**(a), where the lines cross.** Sample and blank are counted for equal times. The sample is clean, so its gross count $G$ and the blank count $N$ are modelled as independent Poisson counts with the same mean $B$. A signal is declared when $G-N$ exceeds a threshold; $k=1.645$ aims at 5 % false positives. The solid rule knows $B$, while the dashed one substitutes the single observed $N$. Follow the solid line to its closest approach to the rings' centre. That point lies left of the crossing, where the dashed threshold is lower, so the substitution admits more probability there than it excludes on the right.

**(b), column $N=0$.** Find the discs caught between the two steps. Each pair has probability $e^{-2}/(N!\,G!)$, and together these discs hold 20 %. Now measure the gap between the curves at $B=1$ in (c): this one column supplies almost all of it.

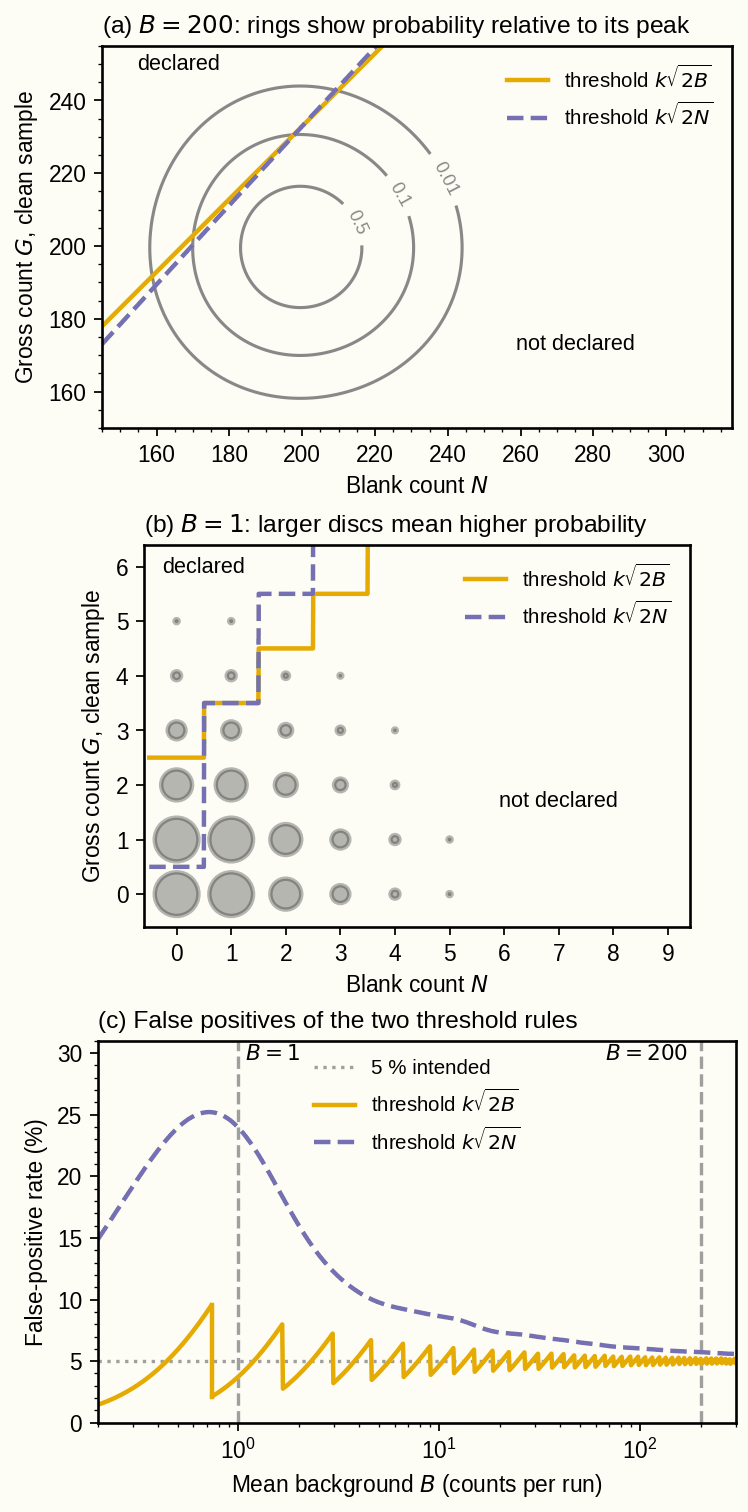

**(c), top of the dashed hump.** An empty blank sets the threshold to zero, so any gross count triggers a declaration. This happens with probability $e^{-B}(1-e^{-B})$, which is largest at $B=\ln 2\approx0.69$, where it equals 1/4. Compare the hump's position and height. Raising $k$ cannot remove this contribution, because $k\sqrt{0}=0$ for every $k$.

**(c), first vertical drop of the solid curve.** Net counts are integers. As $B$ grows, the required net count stays fixed and false positives climb, until $k\sqrt{2B}$ reaches an integer $m$ and one more count is demanded. The drops therefore sit at $B=m^2/(2k^2)$. This one is $m=2$; the next should lie at $(3/2)^2=2.25$ times its $B$. A larger $k$ moves every drop to lower $B$.

**(c), the dashed curve's smoothness.** Its rule never uses $B$, so the dashed staircase in (b) serves every background. Only the disc weights change with $B$, and they change continuously.